# Choosing the gain for a saddle search

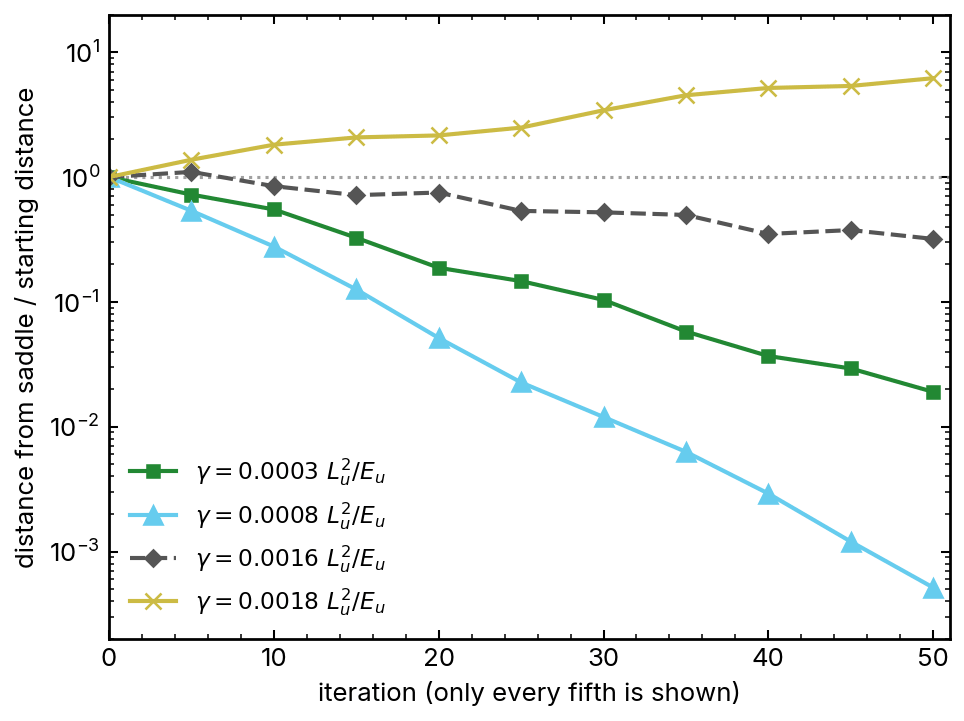

*Nomvula and Eetu need a gain for a program that looks for saddles, the passes that atoms cross when they hop. At each iteration the program takes the force, reverses its component along a chosen axis, and moves by the gain $\gamma$ times the result. It should then climb along the axis and descend across it. The curves are calculated for small displacements from one saddle of a two-dimensional test surface, with energy unit $E_u$ and length unit $L_u$. The axis is deliberately held 30° away from the correct direction, that of lowest curvature.*

**Eetu:** Two of these four gains fail. The yellow run leaves, and the dark grey one is going the same way, only later. Its first plotted point after the start is above the dotted line, and it keeps turning upward again.

**Nomvula:** I count one failure. Dark grey is converging, just badly.

**Eetu:** It matters which. If 0.0016 is already too much, the limit could be anywhere above 0.0008, and I wouldn't know how much room we have.

**Nomvula:** Then compare the sizes of the grey moves. Look at the rises, from 15 to 20 and from 40 to 45. Each is less than a tenth of the value it starts from. Now look at the last diamond. The run has lost about two thirds of its starting distance.

**Eetu:** So the rises are a wobble on top of a fall. Couldn't the wobble grow later?

**Nomvula:** Not in this calculation. The force is proportional to the displacement, so every iteration applies the same operation. With this axis, the point circles the saddle on a squashed spiral. The squashing makes the distance wobble, but within fixed proportions. Beneath that, each iteration multiplies the size of the spiral by one constant factor. On a logarithmic axis that is a straight line with a bounded ripple, and the grey line slopes down.

**Eetu:** All right, grey converges. The limit is between grey and yellow, then. Can we place it?

**Nomvula:** Use the last points. How far are they from the dotted line, in decades?

**Eetu:** Grey is about 0.5 below, yellow about 0.8 above. If I interpolate linearly, the change of sign comes at

$$\gamma_{\max}\approx 0.0016+0.0002\times\frac{0.5}{0.5+0.8}\approx 0.0017\ L_u^2/E_u .$$

So we could run at 0.0016 and stay just inside.

**Nomvula:** We could, but what do we want? Say the distance must shrink a thousandfold within 50 iterations.

**Eetu:** Then only one curve qualifies. And its gain is nowhere near the limit. Why is the best one so far inside?

**Nomvula:** Turning and shrinking together can be written as multiplication by a complex number, $1-\gamma\mu$, where $\mu$ depends on the surface and the axis. The square of its magnitude is the squared shrink factor:

$$|1-\gamma\mu|^2 = 1-T\gamma+D\gamma^2,\qquad T=2\,\mathrm{Re}\,\mu,\quad D=|\mu|^2 .$$

The term with $T$ is the progress. The term with $D$ is the overshoot, and it grows as the square of the gain.

**Eetu:** That's a parabola in $\gamma$. It equals 1 at zero gain, where nothing moves, and again at the limit, $T/D$. So its lowest point is halfway between.

**Nomvula:** Which gives?

**Eetu:** Half of 0.0017, about 0.00085. I'll check the legend against the lowest curve. Yes, that run is almost at the optimum. So I can find the gain at which the search just fails, and halve it.

**Nomvula:** For a spiralling search like this one, yes. That's our setting if the axis error stays at 30°.

**Eetu:** And if it doesn't? Our axis will come from noisy forces. I'd want to allow for 40°.

**Nomvula:** Then the limit moves. Reversing one component is a reflection, which leaves the magnitude of the determinant unchanged, so $D$ doesn't depend on the axis error $\alpha$. But $T$ is proportional to $\cos 2\alpha$. The limit $T/D$ shrinks with it.

**Eetu:** From 30° to 40° that's a factor $\cos 80^\circ/\cos 60^\circ\approx0.35$. The limit drops to about $0.35\times0.0017\approx0.0006\ L_u^2/E_u$. Ten degrees, and our fastest setting would run away from the saddle!

**Nomvula:** Go through the legend again with that limit. How many of the four survive?

**Eetu:** One, the green squares. What does that caution cost us when the axis is only 30° off?

**Nomvula:** Read it from the slope. Green drops about 1.7 decades in 50 iterations, and we want three.

**Eetu:** So $50\times3/1.7\approx88$, call it 90 iterations. Less than twice our budget of 50, for a search that still converges at 40°.

**Nomvula:** It would be slower at 40° than this curve, but it would arrive. So which gain goes into the program?

**Eetu:** Two entries. If we've checked that the axis is within 30°, the gain of the lowest curve. If it may be as much as 40° off, the gain of the green one. Dark grey for neither: it's slower than both, and it has almost no room before the limit.